# How much oxygen does a Czochralski melt hold when the crucible feeds it and the surface and crystal drain it?

I am modelling a 300 mm silicon crystal pulled from an 800 mm silica crucible. The crucible wall dissolves and puts oxygen into the melt, SiO evaporates from the free surface, and the crystal takes up some oxygen as it grows. What is the steady oxygen concentration of the melt? And does it matter whether the melt is topped up during growth or left to shrink?

---

## Answer

For a well-mixed melt whose volume is held constant by an oxygen-free silicon feed, the steady concentration is

$$
C_m=\frac{k_cA_c\,C_{sat}}{k_cA_c+k_sA_s+k_0vA_x}.
$$

If the melt is left to shrink, the last term of the rate balance becomes $(k_0-1)vA_x$, and the concentration at which the rate vanishes moves during the run. Both statements are derived below.

### Premises and conventions

All concentrations are numbers of oxygen atoms per unit volume. All areas, rate coefficients and $C_{sat}$ are positive.

1. **Mixing.** The melt has one concentration $C_m$, which holds right up to the growth interface.
2. **Growth.** The rate $v$ is the length of crystal solidified per unit time, and $A_x$ is the cross-section of the crystal. Solid and melt have equal densities, so growth consumes the melt volume $Q=vA_x$ per unit time.
3. **Feed.** Oxygen-free silicon enters at the same volume rate $Q$, counted as melt, and mixes at once. It covers none of the free surface. The silicon volume exchanged by crucible dissolution and SiO evaporation is left out of the volume balance. The melt volume $V$ and all areas are then constant.
4. **Crucible.** Over the wetted area $A_c$, the net flux into the melt is $k_c(C_{sat}-C_m)$. Here $C_{sat}$ is the melt concentration at which net dissolution stops.
5. **Free surface.** Over the free area $A_s$, the net flux out of the melt is $k_s(C_m-C_g)$. Here $C_g$ is the melt concentration that would be in equilibrium with the SiO in the gas. The gas is taken to be free of SiO, so $C_g=0$.
6. **Crystal.** The solid forms with concentration $C_x=k_0C_m$, and this oxygen stays in the solid. The segregation coefficient $k_0$ is a ratio of volume concentrations. With equal densities it is also the ratio of oxygen contents per unit mass.
7. **Nothing else.** There is no other source or sink of oxygen, and the coefficients $k_c$, $k_s$, $k_0$ and $C_{sat}$ are constant.

The coefficients $k_c$ and $k_s$ have the dimension of a velocity, while $k_0$ is a pure number. The products $k_cA_c$, $k_sA_s$ and $k_0vA_x$ are therefore volumes per unit time. I abbreviate

$$
G_c=k_cA_c,\qquad G_s=k_sA_s,\qquad B=G_c+G_s+k_0Q .
$$

### Step 1: the three oxygen rates

Multiplying the crucible flux by its area gives the number of atoms supplied per unit time:

$$
\dot N_c=G_c(C_{sat}-C_m).
$$

The same operation at the free surface, with $C_g=0$, gives the evaporation loss:

$$
\dot N_s=G_sC_m.
$$

In a time $dt$ the crystal gains the volume $Q\,dt$, and this volume contains $k_0C_mQ\,dt$ oxygen atoms. The loss to the crystal is therefore

$$
\dot N_x=k_0QC_m.
$$

The feed brings in volume but no oxygen, so it contributes nothing to the atom balance.

### Step 2: the balance of the melt

The melt contains $N=VC_m$ oxygen atoms. Their number changes by supply minus losses:

$$
\frac{d(VC_m)}{dt}=G_c(C_{sat}-C_m)-G_sC_m-k_0QC_m .
$$

The feed replaces the volume taken by the crystal:

$$
\frac{dV}{dt}=Q-Q=0 .
$$

Hence $V$ can be taken out of the derivative. Collecting the terms in $C_m$ gives

$$
V\frac{dC_m}{dt}=G_cC_{sat}-BC_m .
$$

### Step 3: the steady value

In the steady state the left side is zero, so $BC_m=G_cC_{sat}$. Since $B$ is a sum of positive terms, it can be divided out:

$$
C_m^{*}=\frac{G_cC_{sat}}{B}
=\frac{k_cA_c\,C_{sat}}{k_cA_c+k_sA_s+k_0vA_x}.
$$

The star marks the steady value. It is unique because the balance is linear in $C_m$ with the nonzero coefficient $B$. The volume $V$ has dropped out, so melt depth enters through the wetted area $A_c$.

The numerator coefficient $G_c$ is one of the positive terms in $B$, and the other two are positive as well. Therefore $0<C_m^{*}<C_{sat}$: the crucible keeps dissolving in the steady state.

### Step 4: the melt does reach this value

Let $\delta=C_m-C_m^{*}$ be the deviation from the steady value. Inserting $C_m=C_m^{*}+\delta$ into the rate equation and using $BC_m^{*}=G_cC_{sat}$ leaves

$$
V\frac{d\delta}{dt}=-B\delta .
$$

Integration from an initial concentration $C_0$ gives

$$
C_m(t)=C_m^{*}+(C_0-C_m^{*})\,e^{-t/\tau},
\qquad \tau=\frac{V}{B}.
$$

Since $\tau>0$, every initial concentration relaxes to $C_m^{*}$. The volume sets how long this takes. The deviation falls to a fraction $\varepsilon$ of its initial value after $\tau\ln(1/\varepsilon)$.

### Step 5: where the oxygen goes, and what controls it

In the steady state the supply equals the sum of the two losses. The ratio of the losses is

$$
\frac{\dot N_s}{\dot N_x}=\frac{G_s}{k_0Q}=\frac{k_sA_s}{k_0vA_x},
$$

which contains neither $k_c$ nor $C_{sat}$. 

Taking the logarithm of the steady result gives $\ln C_m^{*}=\ln G_c+\ln C_{sat}-\ln B$. Differentiating with respect to the logarithm of each rate, with the others fixed, gives the relative responses:

$$
\frac{\partial\ln C_m^{*}}{\partial\ln G_c}=\frac{G_s+k_0Q}{B},\qquad
\frac{\partial\ln C_m^{*}}{\partial\ln G_s}=-\frac{G_s}{B},\qquad
\frac{\partial\ln C_m^{*}}{\partial\ln Q}=-\frac{k_0Q}{B}.
$$

Their sum is zero. Raising all three rates by the same factor therefore leaves the concentration unchanged, although it shortens $\tau$.

The crystal concentration follows from premise 6:

$$
C_x^{*}=k_0C_m^{*}=\frac{k_0G_cC_{sat}}{G_c+G_s+k_0Q}.
$$

Its derivative with respect to $k_0$ is

$$
\frac{\partial C_x^{*}}{\partial k_0}
=G_cC_{sat}\,\frac{B-k_0Q}{B^2}
=\frac{G_cC_{sat}(G_c+G_s)}{B^2}>0 .
$$

A larger $k_0$ thus raises the oxygen content of the crystal while it lowers that of the melt.

### Step 6: what changes if the melt is not topped up

Now drop the feed and keep the other premises, with the areas allowed to follow the melt level. The atom balance of Step 2 still holds, because the feed carried no oxygen. The volume balance becomes

$$
\frac{dV}{dt}=-Q .
$$

The product rule now gives two terms on the left side:

$$
\frac{d(VC_m)}{dt}=V\frac{dC_m}{dt}-QC_m .
$$

Moving $-QC_m$ to the right side yields

$$
V\frac{dC_m}{dt}=G_cC_{sat}-\bigl[G_c+G_s+(k_0-1)Q\bigr]C_m .
$$

The $-1$ accounts for the melt volume that leaves together with the oxygen. For $k_0=1$ the crystal removes melt and oxygen in the proportion in which they are present, so growth by itself does not change $C_m$. For $k_0<1$ growth enriches the remaining melt, and for $k_0>1$ it depletes it.

Write $L=G_s+(k_0-1)Q$ and suppose $L>0$. The rate of change then vanishes at

$$
C_b=\frac{G_cC_{sat}}{G_c+L}.
$$

This is not a lasting steady state in a cylindrical crucible. For inner radius $R$, a flat bottom and melt depth $H$, the wetted area is

$$
A_c=\pi R^2+2\pi RH=\pi R^2+\frac{2V}{R},
$$

where $V=\pi R^2H$ was used. As $V$ falls, so do $A_c$ and $G_c$. Since

$$
\frac{\partial C_b}{\partial G_c}=\frac{LC_{sat}}{(G_c+L)^2}>0,
$$

$C_b$ falls too. A melt that sits at $C_b$ at one instant is therefore off it at the next. The constant-volume feed keeps $A_c$ fixed and so removes this drift. It also makes $dV/dt=0$, which is why the steady formula carries $k_0vA_x$ rather than $(k_0-1)vA_x$.

### Numerical illustration: a 300 mm crystal from an 800 mm crucible

Take the crucible size as the inner diameter of a flat-bottomed cylinder, and the melt surface as flat. The melt is topped up as in premise 3. The operating conditions are set, and the transport parameters are assumed values of a model system:

| Quantity | Value | Status |
|---|---:|---|
| Melt depth $H$ | 250 mm | set |
| Growth rate $v$ | 0.015 mm/s | set |
| Crucible coefficient $k_c$ | 0.005 mm/s | assumed |
| Evaporation coefficient $k_s$ | 0.01 mm/s | assumed |
| Segregation coefficient $k_0$ | 0.8 | assumed |
| Saturation concentration $C_{sat}$ | 2 × 10¹⁸ cm⁻³ | assumed |

With crystal radius $r$, the areas are

- $A_c=\pi R^2+2\pi RH$ = 1.13 m²,
- $A_s=\pi(R^2-r^2)$ = 0.432 m²,
- $A_x=\pi r^2$ = 0.0707 m².

The three terms of the denominator follow:

- $k_cA_c$ = 5.65 cm³/s,
- $k_sA_s$ = 4.32 cm³/s,
- $k_0vA_x$ = 0.848 cm³/s.

Their sum is $B$ = 10.8 cm³/s. The melt therefore settles at the fraction $C_m^{*}/C_{sat}$ = 0.522 of saturation, which gives

$C_m^{*}$ = 1.04 × 10¹⁸ cm⁻³ in the melt and $C_x^{*}$ = 8.36 × 10¹⁷ cm⁻³ in the crystal.

The crucible supplies 5.40 × 10¹⁸ oxygen atoms per second. Of these, a fraction 0.836 evaporates as SiO and a fraction 0.164 enters the crystal, so the free surface is the larger drain in this model.

Does it matter for the oxygen level whether this melt is topped up or left to shrink? The figure shows the concentration at which the rate of change vanishes against melt depth, $C_m^{*}$ with the feed and $C_b$ without it, for the diameters, growth rate and coefficients given above. At equal depth $C_b$ lies above $C_m^{*}$, and both fall towards shallower melts, but a topped-up melt keeps its depth and hence its $C_m^{*}$, while $C_b$ moves down its curve as an unfed melt shrinks.

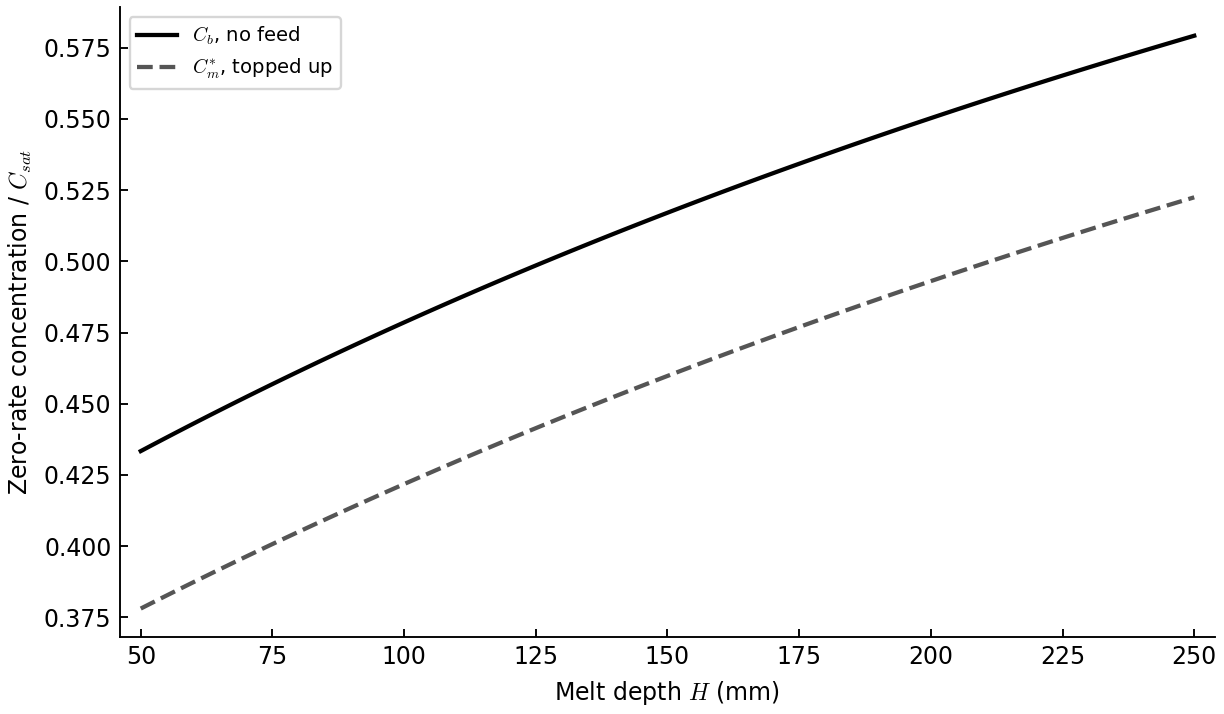

The relaxation time is $\tau$ = 1.16 × 10⁴ s. A melt that starts without oxygen comes within a fraction 0.01 of its steady concentration after 5.35 × 10⁴ s.